\section{The Rutgers formula for the specific-heat jump: a worked problem}

\subsection*{Problem}

A long cylinder of a type-I superconductor lies in a uniform applied field $H$ parallel to its axis. The demagnetizing factor is taken as zero, and surface contributions to the free energy are omitted. The superconducting phase (s) excludes the flux completely, so that its magnetization is $M=-H$; the normal phase (n) has $M=0$. The volume is fixed, the transition is reversible, and the lattice contributes the same free energy to both phases. SI units are used, and the Gibbs energy $g$, the entropy $s$ and the specific heat $c$ are taken per unit volume. The thermodynamic critical field is $H_c(T)$, with $B_c=\mu_0H_c$, and a prime denotes $d/dT$.

The cylinder is a model of aluminium with a given transition temperature $T_c=1.18$~K. Its Debye temperature is $\Theta_D=428$~K, the compiled value for aluminium listed by Wikipedia. Four further parameters are assumed:
\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Sommerfeld coefficient & $\gamma$ & $135\ \mathrm{J\,m^{-3}\,K^{-2}}$\\
Number density of atoms & $n_a$ & $6.0 \times 10^{28}\ \mathrm{m^{-3}}$\\
Critical field at $T=0$ & $B_0$ & $10.5\ \mathrm{mT}$\\
Slope of the critical field at $T_c$ & $B_c'(T_c)$ & $-15.5\ \mathrm{mT\,K^{-1}}$\\
\hline
\end{tabular}
\end{center}
Results that rest on these parameters are properties of the model and not of the metal.

\begin{enumerate}
\item[(a)] Express $s_n-s_s$ and $c_s-c_n$ through $H_c(T)$. Obtain the jump $\Delta c$ of the specific heat at $T_c$, and find the condition for $c_s-c_n$ to change sign.
\item[(b)] Evaluate $\Delta c$ and the specific heats just above and just below $T_c$.
\item[(c)] Derive the weak-coupling BCS result $\Delta c=1.43\,\gamma T_c$ and compare the model with it.
\item[(d)] Assume that $B_c$ is a cubic polynomial in $T^2$ and that the electronic entropy of the superconducting phase vanishes faster than $T$ as $T\to0$. Determine $B_c(T)$ and the temperature at which $c_s=c_n$. Compare with a parabolic critical field that has the same $B_0$ and $T_c$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Entropy and specific heat from the critical field}

We leave the energy of the applied field in empty space out of $g$, since it is the same for both phases. At fixed volume,
\begin{equation}
dg=-s\,dT-\mu_0M\,dH .
\label{eq:dg}
\end{equation}
Integration at constant temperature, with $M=-H$ in one phase and $M=0$ in the other, gives
\begin{equation}
g_s(T,H)=g_s(T,0)+\tfrac12\mu_0H^2,\qquad g_n(T,H)=g_n(T,0).
\label{eq:gH}
\end{equation}
The field term does not depend on $T$. The entropy $s=-(\partial g/\partial T)_H$ and the specific heat $c=T(\partial s/\partial T)_H$ of each phase are therefore independent of $H$. In particular, $s_n$ and $c_n$ below $T_c$ are those of the normal phase that is stable in a field $H>H_c$.

The phases coexist at $H=H_c(T)$, where their Gibbs energies are equal. Equation~\eqref{eq:gH} then gives the condensation energy,
\begin{equation}
g_n(T,0)-g_s(T,0)=\tfrac12\mu_0H_c^2(T).
\label{eq:cond}
\end{equation}
This relation holds at every $T\le T_c$ and may be differentiated with respect to $T$:
\begin{equation}
s_n-s_s=-\mu_0H_cH_c' .
\label{eq:ds}
\end{equation}
Where $H_c>0$ and $H_c'<0$, the superconducting phase has the lower entropy. When the field drives it normal at constant temperature, it absorbs the latent heat
\begin{equation}
\ell=T(s_n-s_s)=-\mu_0TH_cH_c' .
\label{eq:latent}
\end{equation}
A second differentiation, followed by multiplication by $-T$, gives
\begin{equation}
c_s-c_n=-T\,\frac{d(s_n-s_s)}{dT}
=\mu_0T\left[(H_c')^2+H_cH_c''\right].
\label{eq:dc}
\end{equation}

Now let $T\to T_c$ from below, and suppose that $H_c'$ tends to a finite, nonzero limit while $H_c''$ stays bounded. Since $H_c(T_c)=0$, the entropy difference and the latent heat vanish, as does the second term in Eq.~\eqref{eq:dc}. What remains is the Rutgers formula,
\begin{equation}
\Delta c\equiv(c_s-c_n)_{T_c}
=\mu_0T_c\left[H_c'(T_c)\right]^2
=\frac{T_c}{\mu_0}\left[B_c'(T_c)\right]^2 .
\label{eq:rutgers}
\end{equation}
The entropy is thus continuous in zero field, while the specific heat jumps upward on cooling: the transition is of second order.

The difference $s_n-s_s$ vanishes at $T_c$, and by the third law it also vanishes at $T=0$. For a critical field with $H_c'<0$ it is positive in between, so it has a maximum at some temperature $T^*$. By the first equality in Eq.~\eqref{eq:dc}, $c_s<c_n$ where $s_n-s_s$ rises with temperature, and $c_s>c_n$ where it falls. Hence $c_s-c_n$ changes sign at the maximum of the entropy difference, and $T^*$ satisfies
\begin{equation}
(H_c')^2+H_cH_c''=0 .
\label{eq:cross}
\end{equation}

\subsubsection*{(b) Size of the jump}

Because $1\ \mathrm{T}=1\ \mathrm{N\,A^{-1}\,m^{-1}}$, the quotient $B^2/\mu_0$ has the unit $\mathrm{T^2/(N\,A^{-2})}=\mathrm{N\,m^{-2}}=\mathrm{J\,m^{-3}}$. Equation~\eqref{eq:rutgers} gives
\begin{equation}
\Delta c=\frac{(1.18\ \mathrm{K})\,(0.0155\ \mathrm{T\,K^{-1}})^2}{1.257 \times 10^{-6}\ \mathrm{N\,A^{-2}}}
=225.6\ \mathrm{J\,m^{-3}\,K^{-1}} .
\label{eq:dcnum}
\end{equation}
Multiplication by the molar volume $N_A/n_a$ converts this to $2.26\ \mathrm{mJ\,mol^{-1}\,K^{-1}}$.

The normal phase has an electronic and a lattice specific heat. We use the Sommerfeld law for the first and, since $T_c/\Theta_D=0.00276$, the low-temperature Debye law for the second:
\begin{equation}
c_n=\gamma T+\frac{12\pi^4}{5}\,n_ak_B\left(\frac{T}{\Theta_D}\right)^3 .
\label{eq:cn}
\end{equation}
At $T_c$ the electronic term is $\gamma T_c=159.3\ \mathrm{J\,m^{-3}\,K^{-1}}$ and the lattice term is $4.1\ \mathrm{J\,m^{-3}\,K^{-1}}$. The specific heats just above and just below the transition are therefore
\begin{equation}
\begin{aligned}
c_n(T_c)&=163.4\ \mathrm{J\,m^{-3}\,K^{-1}},\\
c_s(T_c)=c_n(T_c)+\Delta c&=389.0\ \mathrm{J\,m^{-3}\,K^{-1}}.
\end{aligned}
\end{equation}
The lattice supplies $2.5\,\%$ of $c_n(T_c)$. It contributes nothing to $\Delta c$, because its free energy cancels in Eq.~\eqref{eq:cond}.

\subsubsection*{(c) Comparison with weak-coupling BCS theory}

Take an isotropic gap $\Delta_g(T)$ and a constant normal-state density of states $N_0$ per spin and per unit volume. A quasiparticle whose normal-state energy is $\xi$, measured from the Fermi level, has the energy $E=(\xi^2+\Delta_g^2)^{1/2}$ and the occupation $f=1/(e^{E/k_BT}+1)$. The electronic entropy is that of independent fermions,
\begin{equation}
s_e=-2N_0k_B\int_{-\infty}^{\infty}\left[f\ln f+(1-f)\ln(1-f)\right]d\xi .
\end{equation}
To differentiate it we use $\ln[f/(1-f)]=-E/k_BT$ and $df/dT=(-\partial f/\partial E)(E/T-dE/dT)$. With $E\,dE/dT=\tfrac12\,d\Delta_g^2/dT$, the electronic specific heat becomes
\begin{equation}
c_e=2N_0\int_{-\infty}^{\infty}\left(-\frac{\partial f}{\partial E}\right)
\left(\frac{E^2}{T}-\frac12\frac{d\Delta_g^2}{dT}\right)d\xi .
\label{eq:ce}
\end{equation}
At zero gap, the integral of $-\partial f/\partial E$ over $\xi$ equals 1, and that of $-E^2\,\partial f/\partial E$ equals $\pi^2k_B^2T^2/3$. The first term of Eq.~\eqref{eq:ce} is continuous at $T_c$ and equals $\gamma T$ in the normal phase. The second is absent above $T_c$ and finite just below it, so it produces the jump:
\begin{equation}
\gamma=\frac{2\pi^2}{3}N_0k_B^2,\qquad
\Delta c_{\mathrm{BCS}}=-N_0\left.\frac{d\Delta_g^2}{dT}\right|_{T_c^-}.
\label{eq:jumpgap}
\end{equation}

The derivative follows from the BCS gap equation. In the weak-coupling limit, in which the cutoff energy is sent to infinity at fixed $T_c$, its Matsubara form is
\begin{equation}
\ln\frac{T_c}{T}=2\pi k_BT\sum_{m=0}^{\infty}
\left[\frac{1}{\epsilon_m}-\frac{1}{(\epsilon_m^2+\Delta_g^2)^{1/2}}\right],
\qquad \epsilon_m=(2m+1)\pi k_BT .
\end{equation}
To first order in $\Delta_g^2$ the bracket is $\Delta_g^2/2\epsilon_m^3$. The sum $\sum_{m\ge0}(2m+1)^{-3}=7\zeta(3)/8$, with $\zeta$ the Riemann zeta function, then makes the right-hand side $7\zeta(3)\Delta_g^2/(8\pi^2k_B^2T^2)$. To first order in $T_c-T$,
\begin{equation}
\Delta_g^2=\frac{8\pi^2}{7\zeta(3)}\,k_B^2T_c\,(T_c-T).
\end{equation}
When this is inserted in Eq.~\eqref{eq:jumpgap}, the density of states cancels from the ratio of the jump to $\gamma T_c$:
\begin{equation}
\frac{\Delta c_{\mathrm{BCS}}}{\gamma T_c}=\frac{12}{7\zeta(3)}=1.426\approx1.43.
\label{eq:bcs}
\end{equation}

For the assumed $\gamma$ this gives $\Delta c_{\mathrm{BCS}}=227.2\ \mathrm{J\,m^{-3}\,K^{-1}}$. The jump found from the critical field in Eq.~\eqref{eq:dcnum} corresponds to
\begin{equation}
\frac{\Delta c}{\gamma T_c}
=\frac{225.6\ \mathrm{J\,m^{-3}\,K^{-1}}}{159.3\ \mathrm{J\,m^{-3}\,K^{-1}}}
=1.416,
\end{equation}
which lies $0.70\,\%$ below the BCS value. The denominator here is the electronic part of $c_n$, as Eq.~\eqref{eq:bcs} requires; division by the total $c_n(T_c)$ would give $1.38$.

The comparison can also be made in terms of the slope. When Eq.~\eqref{eq:rutgers} is equated to the BCS jump, $T_c$ cancels and
\begin{equation}
\left|B_c'(T_c)\right|_{\mathrm{BCS}}=\left[\frac{12\,\mu_0\gamma}{7\zeta(3)}\right]^{1/2}
=15.55\ \mathrm{mT\,K^{-1}} .
\end{equation}
The assumed slope is smaller in magnitude by $0.35\,\%$. Because the jump is quadratic in the slope, this relative difference is doubled, to first order, in $\Delta c$.

\subsubsection*{(d) The critical-field curve and the crossing temperature}

Put $t=T/T_c$ and $x=t^2$, and let a subscript $x$ denote $d/dx$. A cubic polynomial in $x$ with $B_c(0)=B_0$ and $B_c(T_c)=0$ can be written as
\begin{equation}
B_c=B_0\,h(x),\qquad h(x)=(1-x)(1-px-qx^2),
\label{eq:curve}
\end{equation}
with two constants $p$ and $q$. The condensation energy in Eq.~\eqref{eq:cond} is $u_0w(x)$, where $w=h^2$ and
\begin{equation}
u_0=\frac{B_0^2}{2\mu_0}=43.87\ \mathrm{J\,m^{-3}} .
\end{equation}
Since $d/dT=(2t/T_c)\,d/dx$, Eqs.~\eqref{eq:ds} and \eqref{eq:dc} become
\begin{equation}
s_n-s_s=-\frac{2u_0}{T_c}\,t\,w_x,\qquad
c_s-c_n=\frac{2u_0}{T_c}\,t\,P(x),\qquad P=w_x+2x\,w_{xx}.
\label{eq:reduced}
\end{equation}

The constant $p$ is fixed at low temperature. The lattice entropies cancel, the electronic entropy of the normal phase is $\gamma T$, and that of the superconducting phase vanishes faster than $T$. Hence $(s_n-s_s)/T\to\gamma$ as $T\to0$. With $w_x(0)=-2(1+p)$, this requires
\begin{equation}
1+p=\frac{\gamma T_c^2}{4u_0},\qquad p=0.0713.
\label{eq:p}
\end{equation}
The constant $q$ is fixed by the slope at $T_c$. Differentiating Eq.~\eqref{eq:curve} at $x=1$ gives
\begin{equation}
\sigma\equiv\frac{T_c\,|B_c'(T_c)|}{B_0}=2(1-p-q).
\end{equation}
The data give $\sigma=1.742$, so that $q=0.0578$. Both constants are positive and their sum is less than 1. Both factors of $h$ are therefore positive and decreasing for $0<x<1$, and $H_c'<0$ as supposed in part (a).

With $a=1+p$ and $b=p-q$ we have $h=1-ax+bx^2+qx^3$. A term $x^k$ of $w$ contributes $k(2k-1)x^{k-1}$ to $P$, so squaring $h$ yields
\begin{equation}
\begin{aligned}
P(x)={}&-2a+6(a^2+2b)\,x+30(q-ab)\,x^2\\
&+28(b^2-2aq)\,x^3+90\,bq\,x^4+66\,q^2x^5\\
={}&-2.143+7.048\,x+1.300\,x^2-3.461\,x^3\\
&+0.070\,x^4+0.220\,x^5 .
\end{aligned}
\end{equation}
At $x=1$ this equals $\sigma^2$, and Eq.~\eqref{eq:reduced} returns the Rutgers value $\Delta c=2u_0\sigma^2/T_c$.

The polynomial has a single zero between 0 and 1. It is negative at $x=0$, and it increases for $0\le x\le\tfrac12$, where the slope of the linear term outweighs that of the cubic term. For $\tfrac12\le x\le1$ it exceeds the sum of its constant, linear and cubic terms, which is concave and positive at both ends of that interval. Numerical solution of $P(x^*)=0$ gives $x^*=0.3005$, so that
\begin{equation}
T^*=T_c\sqrt{x^*}=0.548\,T_c=0.647\ \mathrm{K}.
\end{equation}
There the entropy difference reaches its maximum, $58.1\ \mathrm{J\,m^{-3}\,K^{-1}}$, and the latent heat of Eq.~\eqref{eq:latent} is $37.6\ \mathrm{J\,m^{-3}}$. Equations~\eqref{eq:curve} and \eqref{eq:reduced} give the following values; the third row belongs to $T^*$.
\begin{center}
\begin{tabular}{cccc}
\hline
$T/T_c$ & $B_c$ (mT) & $s_n-s_s$ ($\mathrm{J\,m^{-3}\,K^{-1}}$) & $c_s-c_n$ ($\mathrm{J\,m^{-3}\,K^{-1}}$)\\
\hline
$1/5$ & $10.05$ & $30.5$ & $-27.6$\\
$2/5$ & $8.71$ & $52.4$ & $-29.6$\\
$0.548$ & $7.15$ & $58.1$ & $0$\\
$4/5$ & $3.52$ & $39.2$ & $120.7$\\
$1$ & $0$ & $0$ & $225.6$\\
\hline
\end{tabular}
\end{center}

The parabola $B_c=B_0(1-t^2)$ is the case $p=q=0$, for which $P=6x-2$ and
\begin{equation}
c_s-c_n=\frac{4u_0}{T_c}\,t\,(3t^2-1).
\end{equation}
Its specific heats cross at $T_c/\sqrt3=0.681$~K, and its jump is $8u_0/T_c=297\ \mathrm{J\,m^{-3}\,K^{-1}}$. This exceeds the jump of the model by the factor $(2/\sigma)^2=1.32$, although the two curves share both end points. For the parabola, Eq.~\eqref{eq:p} ties the Sommerfeld coefficient to the condensation energy, $\gamma=4u_0/T_c^2$, so that $\Delta c=2\gamma T_c$ whatever the values of $B_0$ and $T_c$. Under the low-temperature premise of part (d), a parabolic critical field is therefore incompatible with the BCS ratio $1.43$ of Eq.~\eqref{eq:bcs}.

The model and the parabola are compared in the figure through $c_s-c_n$ as a function of $T/T_c$, both with $B_0=10.5$~mT and $T_c=1.18$~K. The two curves are negative and close together at low temperature, and they change sign at nearby points, $T^*=0.548\,T_c$ for the model and $0.577\,T_c$ for the parabola. They differ most at $T_c$, where the steeper critical field of the parabola gives a jump of $297\ \mathrm{J\,m^{-3}\,K^{-1}}$, against $226\ \mathrm{J\,m^{-3}\,K^{-1}}$ for the model.

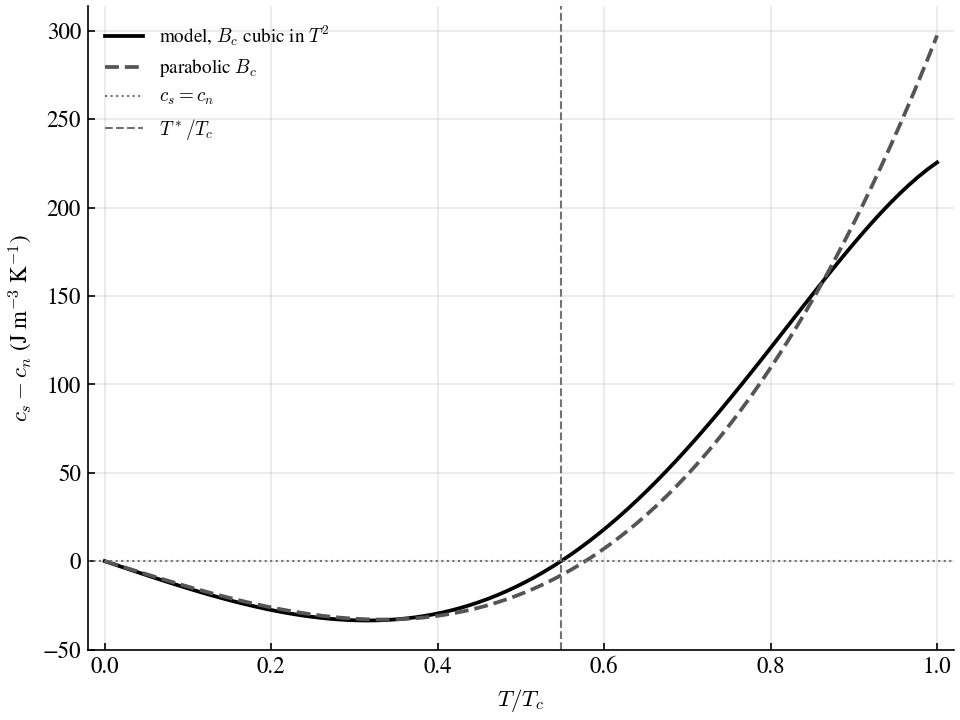

